# Why the Green–Kubo integral of an isolated joint decays to zero

A diamond block (solid 1) is bonded over an area $A$ to a much larger aluminium block (solid 2). The pair is isolated and its volumes are fixed. The total heat capacities are $C_1$ and $C_2$, in J/K, and the common equilibrium temperature is $T$. The joint has conductance $G$ per area, defined by

$$Q = GA\,(T_1-T_2),$$

where $Q$ is the heat flow in watts, positive from diamond to aluminium. Each solid is internally equilibrated, so one temperature describes it. The energy of the bonds across the joint is assigned to one of the two solids, so that $E_1+E_2$ is constant and $Q=-dE_1/dt$.

The running Green–Kubo estimate is

$$G_{\rm run}(t)=\frac{1}{Ak_BT^2}\int_0^t\langle Q(s)Q(0)\rangle\,ds .$$

Angle brackets denote the equilibrium average. For quantum motion the product inside them is symmetrised.

**The result.** Let $\tau_m$ be the time in which microscopic correlations fade, and let

$$\tau=\frac{C_1C_2}{GA\,(C_1+C_2)} .$$

To leading order in $\tau_m/\tau$, at times $t\gg\tau_m$,

$$G_{\rm run}(t)=G\,e^{-t/\tau},\qquad G_{\rm run}(\infty)=0 .$$

**Pause and predict.** Suppose the aluminium block becomes infinitely large while the diamond stays finite. Does the infinite-time integral now give $G$? Write down your answer; it is settled after the first derivation.

## First derivation: follow the energy of one block

### Step 1. Turn the integral into a derivative

Let $x=E_1-\langle E_1\rangle$ and $\varphi(t)=\langle x(t)x(0)\rangle$. Because the average is stationary, $\varphi$ is even in $t$. Because $Q=-dx/dt$,

$$\langle Q(t)Q(0)\rangle=-\varphi''(t).$$

**Predict** the time integral of this expression before reading on.

A smooth even function has $\varphi'(0)=0$. Hence

$$G_{\rm run}(t)=-\frac{\varphi'(t)}{Ak_BT^2}.$$

The running estimate is proportional to the rate $-\varphi'(t)$ at which the energy correlation falls. If $\varphi'(t)$ tends to zero at long times, the integral tends to zero too.

### Step 2. Find the size of the energy fluctuation

At fixed total energy, the probability of a deviation $x$ is proportional to $\exp[(S_1+S_2)/k_B]$, where $S_1$ and $S_2$ are the entropies of the blocks. An energy $x$ gained by solid 1 is lost by solid 2. The linear terms cancel at equal temperatures, and $\partial^2S_i/\partial E_i^2=-1/(C_iT^2)$ gives

$$P(x)\propto\exp\left[-\frac{x^2}{2k_BT^2}\left(\frac1{C_1}+\frac1{C_2}\right)\right].$$

**Predict** which block controls the variance when $C_2\gg C_1$.

The Gaussian has variance

$$\varphi(0)=k_BT^2\,\frac{C_1C_2}{C_1+C_2}.$$

For $C_2\gg C_1$ this tends to $k_BT^2C_1$, so the small block controls it.

### Step 3. Find how the fluctuation relaxes

A deviation $x$ changes the two temperatures by $x/C_1$ and $-x/C_2$. The temperature difference is therefore $x(1/C_1+1/C_2)$, and the conductance law becomes

$$\frac{dx}{dt}=-GA\left(\frac1{C_1}+\frac1{C_2}\right)x=-\frac{x}{\tau}.$$

Onsager's regression hypothesis states that a spontaneous fluctuation relaxes on average by this same law once microscopic memory has faded. Let $t_m$ be a time, a fixed multiple of $\tau_m$, after which the law applies. For $t\ge t_m$,

$$\varphi'(t)=-\frac{\varphi(t)}{\tau},\qquad \varphi(t)=\varphi(t_m)\,e^{-(t-t_m)/\tau}.$$

What happens before $t_m$? Suppose that $|G_{\rm run}|$ stays below $bG$ there, with a fixed number $b$. Integrating the result of Step 1, and using $\varphi(0)=Ak_BT^2G\tau$, bounds the change:

$$\frac{|\varphi(0)-\varphi(t_m)|}{\varphi(0)}\le b\,\frac{t_m}{\tau}.$$

This vanishes with $t_m/\tau$. To leading order, then, $\varphi(t)=\varphi(0)e^{-t/\tau}$ for $t\ge t_m$.

### Step 4. Combine

**Predict** what becomes of the two heat capacities in the prefactor.

$$G_{\rm run}(t)=\frac{\varphi(0)}{Ak_BT^2\,\tau}\,e^{-t/\tau}=G\,e^{-t/\tau}.$$

They cancel in the prefactor and survive in $\tau$.

This settles the opening question. For $C_2\to\infty$ the time constant tends to $C_1/(GA)$, which is finite. The integral still ends at zero. A lasting plateau needs both heat capacities to grow without bound.

## Second derivation: follow the heat flow with its noise

This route uses no entropy. It starts from an equation for the flow itself and obtains the energy variance as an output.

### Step 1. Write the equations of motion

Let the flow approach the value set by the temperature difference within an assumed memory time $\tau_m$, while a random term $\eta$ disturbs it:

$$\frac{dx}{dt}=-Q,\qquad \tau_m\frac{dQ}{dt}=-Q+\frac{x}{\tau}+\eta .$$

Here $x/\tau=GA(T_1-T_2)$, by the definitions of $x$ and $\tau$. The noise has zero mean and is white: $\langle\eta(t)\eta(t')\rangle=2S\,\delta(t-t')$.

To fix $S$, let both reservoirs be infinite, so that the term $x/\tau$ drops out. The flow then has the correlation $(S/\tau_m)e^{-t/\tau_m}$, whose integral from zero to infinity is $S$. The Green–Kubo formula for infinite reservoirs equates this integral to $Ak_BT^2G$. Hence

$$S=Ak_BT^2G.$$

The noise belongs to the joint, and the same $S$ is used for finite blocks.

### Step 2. Find the equilibrium averages

In equilibrium the second moments do not change with time:

$$\frac{d\langle x^2\rangle}{dt}=-2\langle xQ\rangle=0,$$

$$\frac{d\langle Q^2\rangle}{dt}=-\frac{2\langle Q^2\rangle}{\tau_m}+\frac{2\langle xQ\rangle}{\tau\tau_m}+\frac{2S}{\tau_m^2}=0,$$

$$\frac{d\langle xQ\rangle}{dt}=-\langle Q^2\rangle-\frac{\langle xQ\rangle}{\tau_m}+\frac{\langle x^2\rangle}{\tau\tau_m}=0.$$

**Predict:** does the size of the blocks affect the mean square flow?

The first two equations give $\langle xQ\rangle=0$ and $\langle Q^2\rangle=S/\tau_m$, which contains no heat capacity. The third gives

$$\langle x^2\rangle=S\tau=k_BT^2\,\frac{C_1C_2}{C_1+C_2}.$$

This is the variance that the first derivation took from entropy.

### Step 3. Obtain an equation for the running integral

Let $I(t)=\int_0^t\langle Q(s)Q(0)\rangle ds$. Since $dx/dt=-Q$ and $\langle xQ\rangle=0$,

$$\langle x(t)Q(0)\rangle=-I(t).$$

Multiply the flow equation at time $t>0$ by $Q(0)$ and average. Later noise is uncorrelated with $Q(0)$, so

$$\tau_mI''+I'+\frac{I}{\tau}=0,\qquad I(0)=0,\quad I'(0)=\frac{S}{\tau_m}.$$

**Predict** the shape of $I(t)$ when $\tau_m\ll\tau$. How many time scales should appear?

### Step 4. Solve it

For $4\tau_m<\tau$, let $q=\sqrt{1-4\tau_m/\tau}$. The two decay rates are

$$\lambda_1=\frac{1-q}{2\tau_m},\qquad\lambda_2=\frac{1+q}{2\tau_m}.$$

The initial conditions fix both amplitudes. Division by $Ak_BT^2$ gives

$$G_{\rm run}(t)=\frac{G}{q}\left(e^{-\lambda_1t}-e^{-\lambda_2t}\right).$$

There are two scales: the estimate rises at the fast rate and falls at the slow one. Now let $\tau_m/\tau\to0$ at fixed $t/\tau>0$. Then $q\to1$, $\lambda_1\tau\to1$ and $\lambda_2t\to\infty$, which leaves

$$G_{\rm run}(t)\to G\,e^{-t/\tau}.$$

Both exponentials vanish as $t\to\infty$, so the infinite-time integral is zero for every $\tau_m$ with $4\tau_m<\tau$.

### Step 5. Compare the orders of the limits

**Predict** what happens if both heat capacities go to infinity before $t$ does.

Then $\tau\to\infty$ at fixed $t$, and the solution becomes $G(1-e^{-t/\tau_m})$. Its long-time limit is $G$. Taking $t\to\infty$ first gives zero. The two limits do not commute.

## What each route assumes

Both routes assume an isolated pair, fixed volumes, internally equilibrated blocks, a constant $E_1+E_2$, and deviations small enough for constant $C_1$, $C_2$ and $G$.

| | First derivation | Second derivation |
|---|---|---|
| Source of the fluctuation size | entropy expanded to second order | white noise of strength $S$ |
| Source of the relaxation | Onsager regression after $t_m$ | flow equation with one memory time |
| Form of the early correlation | left open, with $\lvert G_{\rm run}\rvert<bG$ before $t_m$ | exponential for infinite reservoirs |
| Green–Kubo formula for infinite reservoirs | not used | used to fix $S$ |
| Condition on times | $t_m/\tau\to0$ | $4\tau_m<\tau$, then $\tau_m/\tau\to0$ |

## Put numbers on the diamond–aluminium pair

Take 10⁵ carbon atoms and 10⁶ aluminium atoms at 300 K, joined over 50 nm². The model counts lattice heat capacity alone, in the Debye form for $N$ atoms with Debye temperature $\theta$:

$$C=9Nk_B\left(\frac T\theta\right)^3\int_0^{\theta/T}\frac{u^4}{4\sinh^2(u/2)}\,du .$$

The compiled Debye temperatures are 2250 K for diamond (Råsander 2015) and 428 K for aluminium (Wikipedia). They give $C_1=$ 6.72 × 10⁻¹⁹ J/K and $C_2=$ 3.75 × 10⁻¹⁷ J/K.

The joint has an assumed conductance of 5 × 10⁷ W/(m² K) and an assumed memory time of 1 ps. The results below therefore belong to this model.

**Predict** whether $\tau$ lies above or below $C_1/(GA)$.

The definition can be written as $\tau=[C_1/(GA)]/(1+C_1/C_2)$, so $\tau$ lies below. Here $\tau=$ 264 ps, against $C_1/(GA)=$ 269 ps.

| $t$ (ps) | $G_{\rm run}/G$, two exponentials | $e^{-t/\tau}$ |
|---|---|---|
| 2 | 0.863 | 0.992 |
| 20 | 0.934 | 0.927 |
| 200 | 0.471 | 0.469 |
| 1000 | 0.0225 | 0.0226 |

In the first row the fast exponential has not yet faded. In the other three rows the columns agree within one percent.

How does the running estimate come close to $G$ and still end at zero? The plot shows $G_{\rm run}/G$ for the model pair, with $\tau_m=$ 1 ps and $\tau=$ 264 ps held fixed, together with the slow decay alone and the curve for infinite blocks. The estimate first rises with the infinite-block curve, passes a maximum just below $G$, and then falls to zero along $e^{-t/\tau}$, while the infinite-block curve stays at $G$.

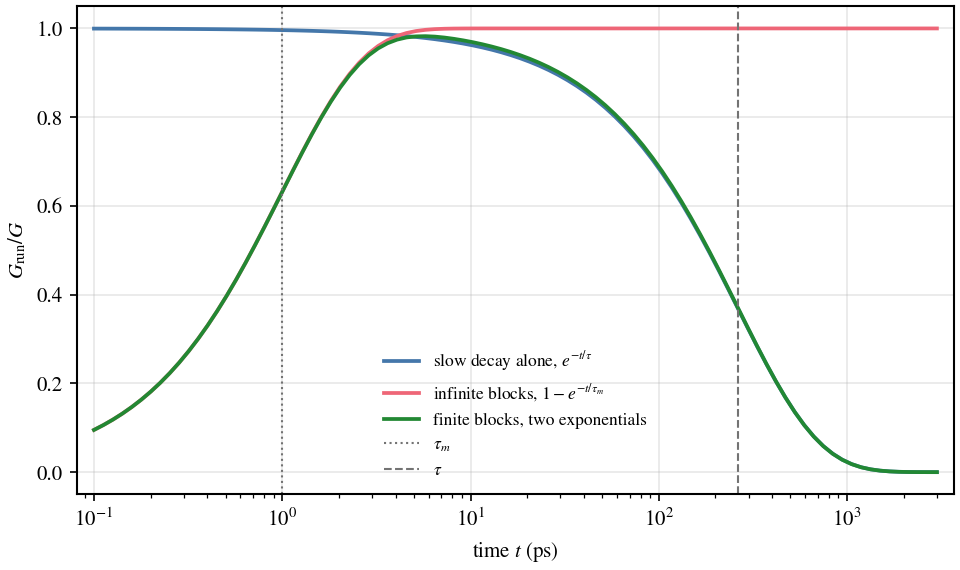

## Two last predictions

**Does the maximum of the running estimate equal $G$?** Integrate the equation for $I$ from zero to $t$:

$$\tau_mI'(t)+I(t)+\frac1\tau\int_0^tI(s)\,ds=S.$$

At the maximum $I'=0$. Since $I$ is positive for $t>0$, its maximum lies below $S$, and the maximum of $G_{\rm run}$ lies below $G$. Setting the derivative of the two-exponential solution to zero places it at

$$t_{\max}=\frac{\ln(\lambda_2/\lambda_1)}{\lambda_2-\lambda_1}.$$

In the model this is 5.61 ps, where $G_{\rm run}/G=$ 0.983.

**Can the area under the whole curve $G_{\rm run}(t)$ reveal $G$?** Let $t\to\infty$ in the integrated equation. Both $I$ and $I'$ vanish, so $\int_0^\infty I\,dt=S\tau$, and

$$\int_0^\infty G_{\rm run}(t)\,dt=G\tau=\frac{C_1C_2}{A\,(C_1+C_2)}.$$

The conductance has cancelled. The area reveals the combination $C_1C_2/(C_1+C_2)$ per joint area. Multiplied by the decay rate $1/\tau$, the area gives $G$.